THOULESS RELATION FOR THE SSH CHAIN AT MIDGAP

1. Statement

An infinite chain has one orbital per site, real on-site energies ε_n and real non-zero hops t_n between sites n and n+1. Both sequences repeat after p sites. The amplitudes obey

(1)  t_n ψ_{n+1} + t_{n−1} ψ_{n−1} + ε_n ψ_n = E ψ_n.

A gap is an open interval of real energies that contains no band state and ends at a band edge or at infinity. For E in a gap, equation (1) has one solution that is multiplied by λ over each period and one that is multiplied by 1/λ, with |λ| > 1. The decay constant per site is

κ(E) = (1/p) ln|λ(E)|.

It refers to the amplitude, so |ψ|² decays at the rate 2κ. The density of states ρ(E) counts states per site and per unit energy, without spin, and its integral over all energies is 1. The Thouless relation reads

(2)  κ(E) = ∫ρ(E′) ln|E − E′| dE′ − ⟨ln|t|⟩,  ⟨ln|t|⟩ = (1/p) Σ_n ln|t_n|,

where the sum runs over one period. All energies are divided by one common unit before the logarithm is taken. Since ρ integrates to 1, a change of this unit shifts both terms equally and leaves κ unchanged.

In each gap κ is a strictly concave function of E. In a gap with a band on either side it has a single maximum, at the energy where

(3)  ∫ρ(E′)/(E − E′) dE′ = 0.

The Su–Schrieffer–Heeger (SSH) chain has p = 2, ε_n = 0 and alternating hops v > 0 inside the cell and w > 0 between cells, with v ≠ w. Its inner gap is |E| < |v − w|, and there

(4)  κ(E) = ½ arcosh[(v² + w² − E²)/(2vw)].

The maximum lies at midgap and has the value

(5)  κ(0) = ½ |ln(w/v)|.

2. Values for a model monolayer channel

Take a model honeycomb monolayer as a transistor channel, with one orbital per site and a nearest-neighbour hop t. Lines of sites of one sublattice run across the transport direction, with spacing a along the line. Each site has two neighbours on one adjacent line, displaced by +a/2 and −a/2 along it, and one neighbour without displacement on the other adjacent line. A state with the transverse phase θ per length a therefore sees the two hops

v = t(e^{iθ/2} + e^{−iθ/2}) = 2t cos(θ/2),  w = t.

For fixed θ with v > 0 and v ≠ w the sheet is an SSH chain in which each line of atoms counts as one site.

With an assumed hop t = 2.5 eV and an assumed phase θ = 2.4 rad, the chain has v = 1.81 eV and w = 2.5 eV, and the gap at this θ extends to 0.688 eV on either side of E = 0. The table compares the right side of (2), integrated numerically over the bands, with the closed form (4). Both columns are per line of atoms.

E (eV) | κ from (2) | κ from (4)
0 | 0.1610 | 0.1610
0.3 | 0.1450 | 0.1450
0.6 | 0.07911 | 0.07911

At midgap the decaying amplitude falls over 10 cells to the fraction (v/w)^10 = 0.0400 of its initial value. These values belong to the model.

3. Transfer matrix and the set Ω

Write Φ_n = (t_n ψ_{n+1}, ψ_n) as a column. Equation (1) gives Φ_n = M_n Φ_{n−1} with

M_n = [[(E − ε_n)/t_{n−1}, −t_{n−1}], [1/t_{n−1}, 0]],  det M_n = 1.

The matrix of a full period is T = M_p … M_1. Its determinant is 1, so its eigenvalues are λ and 1/λ, and its trace is

(6)  D(E) = λ + 1/λ.

D is a polynomial of degree p in E. Its highest power comes from the product of the upper left entries, so its leading coefficient is 1/τ, where τ = t_1 t_2 … t_p.

A solution with ψ_{n+p} = z ψ_n exists if and only if z is an eigenvalue of T. For z = e^{ik} with real k, equation (1) becomes the eigenvalue problem of a Hermitian p × p Bloch matrix H(k). Its eigenvalues E_1(k), …, E_p(k) are real and form the bands. The phase k is counted per period.

Let Ω be the complex energy plane without the bands. For E in Ω no eigenvalue of T has modulus 1, because such an eigenvalue would make E a band energy. Hence the choice |λ| > 1 is possible throughout Ω, and κ = (1/p) ln|λ| is positive there. Every gap belongs to Ω.

For the SSH chain, multiplication of the two matrices gives

(7)  D(E) = (E² − v² − w²)/(vw).

In the inner gap D < −2, so λ is negative and |λ| + 1/|λ| = −D. With |λ| = e^{2κ} this is 2 cosh 2κ = (v² + w² − E²)/(vw), which is (4).

4. First derivation: Bloch determinant and average over k

The method compares two forms of one polynomial and averages its logarithm over the Brillouin zone.

Step 1, the determinant. Fix k different from 0 and π. An energy E is an eigenvalue of H(k) if and only if e^{ik} is an eigenvalue of T(E), which by (6) means D(E) = 2 cos k. The numbers e^{ik} and e^{−ik} are then two different eigenvalues of T, each with a single eigenvector. So H(k) has no repeated eigenvalue, and its p eigenvalues are p different zeros of D(E) − 2 cos k. This polynomial has degree p and leading coefficient 1/τ. Therefore

(8)  ∏_j [E − E_j(k)] = τ [D(E) − 2 cos k].

Both sides are continuous in k, so (8) also holds at k = 0 and k = π.

Step 2, factors. For E in Ω insert (6) and factorise:

λ + 1/λ − 2 cos k = λ (1 − e^{ik}/λ)(1 − e^{−ik}/λ).

Multiplying out the right side gives λ − e^{ik} − e^{−ik} + 1/λ, which confirms the step. The logarithm of the modulus of (8) becomes

Σ_j ln|E − E_j(k)| = ln|τ| + ln|λ| + ln|1 − e^{ik}/λ| + ln|1 − e^{−ik}/λ|.

Step 3, average over k. Since |1/λ| < 1, the series

ln(1 − e^{ik}/λ) = −Σ_{m≥1} e^{imk}/(m λ^m)

converges uniformly in k. Each term has m ≥ 1 and averages to zero over 0 ≤ k < 2π. The same holds with −k in place of k. Both last logarithms thus drop out of the average, and

(9)  Σ_j ∫ ln|E − E_j(k)| dk/(2π) = ln|τ| + ln|λ| = ln|τ| + pκ(E).

Step 4, density of states. A period holds p sites and each band holds one state per period, spread uniformly over k. So

ρ(E′) = (1/p) Σ_j ∫ δ(E′ − E_j(k)) dk/(2π).

The left side of (9) is p ∫ρ(E′) ln|E − E′| dE′. Division of (9) by p gives

∫ρ(E′) ln|E − E′| dE′ = (1/p) ln|τ| + κ(E),

and (1/p) ln|τ| is ⟨ln|t|⟩. This is (2).

Midgap by this route. The SSH Bloch matrix has zero diagonal and the off-diagonal element f = v + w e^{−ik}, so the bands are ±|f| with

|f|² = v² + w² + 2vw cos k.

At E = 0 the integral in (2) is the average of ln|f| over k. Let m be the larger and s the smaller of v and w. Then |f| = m |1 + (s/m) e^{±ik}|, with one or the other sign. As s/m < 1, the series of Step 3 applies with −s/m in place of 1/λ and removes the second factor from the average. What remains is

∫ρ(E′) ln|E′| dE′ = ln m.

The mean logarithm of the hops is ½ ln(vw) = ½ ln(ms). The difference is

κ(0) = ln m − ½ ln(ms) = ½ ln(m/s) = ½ |ln(w/v)|.

5. Second derivation: Green function and analytic continuation

The method obtains the energy derivative of ln λ from two solutions of (1), identifies it with the diagonal Green function, and fixes the remaining constant at large |E|. It does not use the determinant formula (8) or the average (9).

Step 1, Green function from two solutions. Take E in Ω. Let φ⁺ be the solution with φ⁺_{n+p} = φ⁺_n/λ, which decays to the right, and φ⁻ the solution with φ⁻_{n+p} = λ φ⁻_n, which decays to the left. Define

W = t_n (φ⁺_n φ⁻_{n+1} − φ⁺_{n+1} φ⁻_n).

Multiply (1) for φ⁻ by φ⁺_n, multiply (1) for φ⁺ by φ⁻_n, and subtract. The result says that W is the same for all n. It is not zero, because the two solutions are independent. Now set

G_{nm} = φ⁺_n φ⁻_m / W for n ≥ m,  G_{nm} = φ⁻_n φ⁺_m / W for n ≤ m.

For n ≠ m, (E − H)G vanishes by (1). For n = m it equals

[(E − ε_m) φ⁺_m φ⁻_m − t_m φ⁺_{m+1} φ⁻_m − t_{m−1} φ⁺_m φ⁻_{m−1}]/W.

Equation (1) for φ⁻ replaces t_{m−1} φ⁻_{m−1} by (E − ε_m) φ⁻_m − t_m φ⁻_{m+1}. What is left is t_m (φ⁺_m φ⁻_{m+1} − φ⁺_{m+1} φ⁻_m)/W = 1. As G_{nm} decays exponentially with |n − m|, it is the bounded inverse (E − H)⁻¹, and

(10)  G_{nn}(E) = φ⁺_n φ⁻_n / W.

Step 2, derivative of the multiplier. The eigenvalues λ and 1/λ of T are different in Ω, so λ is analytic in E there, and near any point φ⁻ can be chosen analytic too. A dot denotes d/dE, and χ_n stands for the derivative of φ⁻_n. Differentiation of (1) for φ⁻ gives

t_n χ_{n+1} + t_{n−1} χ_{n−1} + (ε_n − E) χ_n = φ⁻_n.

Multiply this by φ⁺_n and subtract χ_n times equation (1) for φ⁺. The terms in ε_n − E cancel, and

φ⁺_n φ⁻_n = J_n − J_{n−1},  J_n = t_n (φ⁺_n χ_{n+1} − φ⁺_{n+1} χ_n).

The sum over n = 1, …, p telescopes to J_p − J_0. From φ⁻_{n+p} = λ φ⁻_n follows χ_{n+p} = λ χ_n + λ̇ φ⁻_n. With φ⁺_{n+p} = φ⁺_n/λ and t_p = t_0,

J_p = J_0 + (λ̇/λ) t_0 (φ⁺_0 φ⁻_1 − φ⁺_1 φ⁻_0) = J_0 + (λ̇/λ) W.

Division by W and use of (10) give

(11)  λ̇/λ = Σ_{n=1}^{p} G_{nn}(E).

Step 3, spectral form. By the spectral theorem G_{nn}(E) = ∫ρ_n(E′)/(E − E′) dE′, where ρ_n is the local density of states at site n. Its average over one period is ρ. So (11) becomes

(12)  (1/p) d(ln λ)/dE = ∫ρ(E′)/(E − E′) dE′.

Step 4, integration. Near any point of Ω, the function (1/p) ln λ − ∫ρ(E′) ln(E − E′) dE′, with any continuous choice of the branches, has zero derivative by (12). Its real part

κ(E) − ∫ρ(E′) ln|E − E′| dE′

does not depend on the branches and is therefore locally constant. The bands are bounded intervals of the real axis, so Ω is connected: a path through the upper half-plane leads from any gap to any other and to infinity. One constant C serves all of Ω.

Step 5, the constant. For |E| → ∞ the trace D grows as E^p/τ. By (6) λ grows in the same way, so κ − ln|E| tends to −(1/p) ln|τ|. Since ρ has bounded support and integral 1, ∫ρ(E′) ln|E − E′| dE′ − ln|E| tends to 0. Hence C = −(1/p) ln|τ| = −⟨ln|t|⟩, which proves (2).

Midgap by this route. For both sites of the SSH cell the diagonal element of (E − H(k))⁻¹ is E/(E² − |f|²). In the inner gap let A = v² + w² − E², which exceeds 2vw. The average of 1/(A + 2vw cos k) over k is 1/√(A² − 4v²w²). With b = v + w and g = |v − w| the radicand factorises, and (12) reads

(13)  dκ/dE = −E/√[(b² − E²)(g² − E²)].

The derivative vanishes at E = 0. At the gap edge E = g the trace (7) equals −2, so |λ| = 1 and κ(g) = 0. Integration of (13) from 0 to g with E = g sin α gives

κ(0) = ∫ g sin α dα/√(b² − g² sin² α), from α = 0 to π/2,

which equals artanh(g/b) = ½ ln[(b + g)/(b − g)]. Here b + g is twice the larger hop and b − g is twice the smaller one, so κ(0) = ½ |ln(w/v)|.

6. Concavity and the peak

For E in a gap the distance to the bands is positive, so (2) may be differentiated under the integral:

(14)  κ′(E) = ∫ρ(E′)/(E − E′) dE′,  κ″(E) = −∫ρ(E′)/(E − E′)² dE′ < 0.

The second formula is the strict concavity. In a gap between two bands κ is positive, and it tends to zero at both edges, where |λ| = 1. It therefore has a maximum inside, concavity makes this maximum unique, and κ′ = 0 there is condition (3). States below E contribute positively to κ′ and states above E negatively, so the peak marks the energy where the two contributions balance. Above the highest band all contributions are positive and below the lowest band all are negative. The two outer gaps thus have no peak.

In the SSH chain the replacement of ψ_n by (−1)^n ψ_n turns a solution at E into one at −E. Hence ρ is even, the integral in (3) vanishes at E = 0, and the peak lies at midgap. Differentiation of (13) gives its curvature,

(15)  κ″(0) = −1/|v² − w²|.

The decay constant peaks at midgap and falls ever more steeply towards zero at both gap edges, while the parabola with the peak value (5) and the curvature (15) follows it closely only around the middle of the gap. Both curves are drawn across the inner gap of the model channel, with v = 1.81 eV and w = 2.5 eV held fixed.

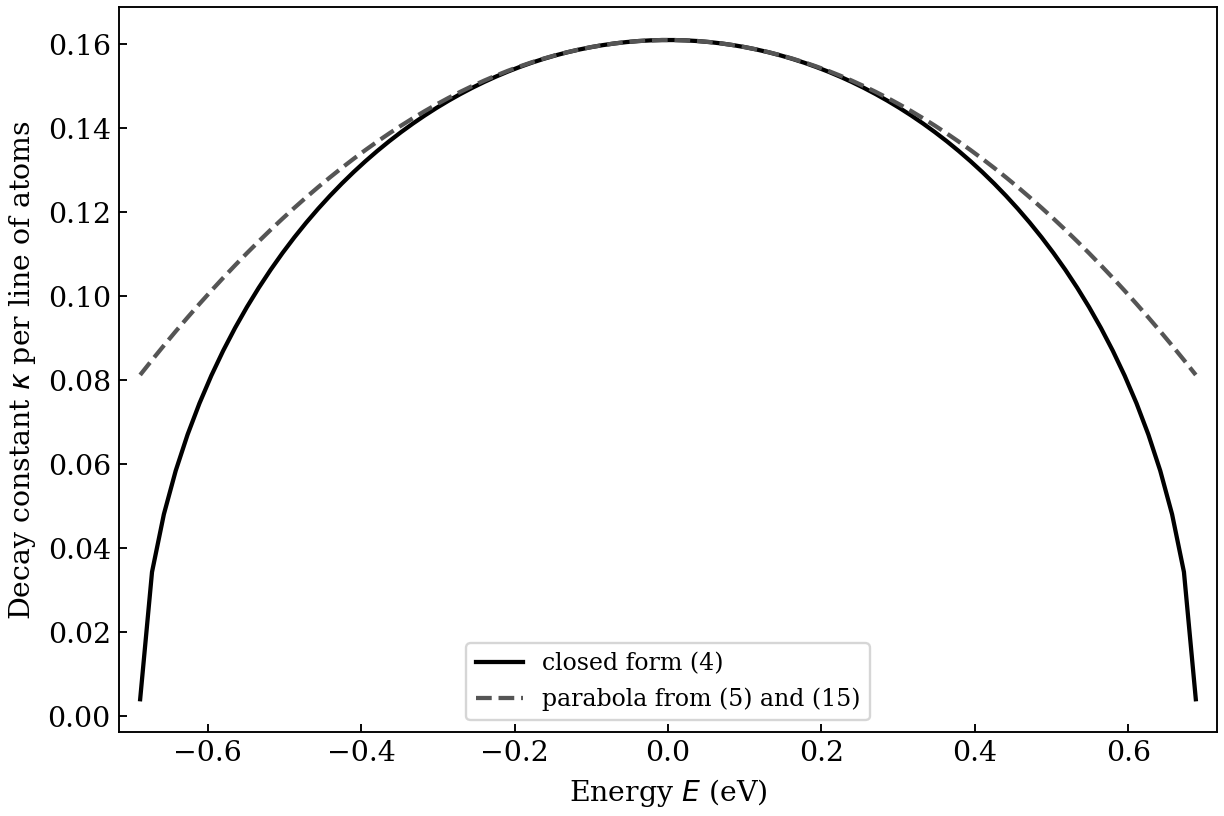

7. What each route assumes

Both routes assume a periodic chain with real on-site energies, real non-zero hops between nearest neighbours, and an energy outside the bands. The restriction to nearest neighbours makes the solution space of (1) two-dimensional, so that a single λ describes the decay. Non-zero hops keep M_n and ln|t_n| finite.

The first route assumes further that the states are Bloch states with k spread uniformly over the zone. It works at one fixed energy and needs neither a derivative in E nor the limit of large |E|.

The Bloch average in it cannot be replaced at E = 0 by an average over the levels of an open chain. Take N complete cells, so that both end bonds have the hop v. Expansion of the determinant along the first row and column removes two sites and yields a factor −v², so det H = (−1)^N v^{2N}. The mean of ln|E_j| over the 2N levels is then ln v for every N, and subtraction of ½ ln(vw) leaves ½ ln(v/w). For v > w this is κ(0), but for w > v it is −κ(0).

The second route assumes the spectral theorem for the infinite chain, analyticity of λ in E, bounded bands that leave Ω connected, and the growth of D at large |E|. It needs no explicit band energies for the general relation. Its midgap evaluation uses in addition the SSH bands, through (13), and the value κ = 0 at the gap edge.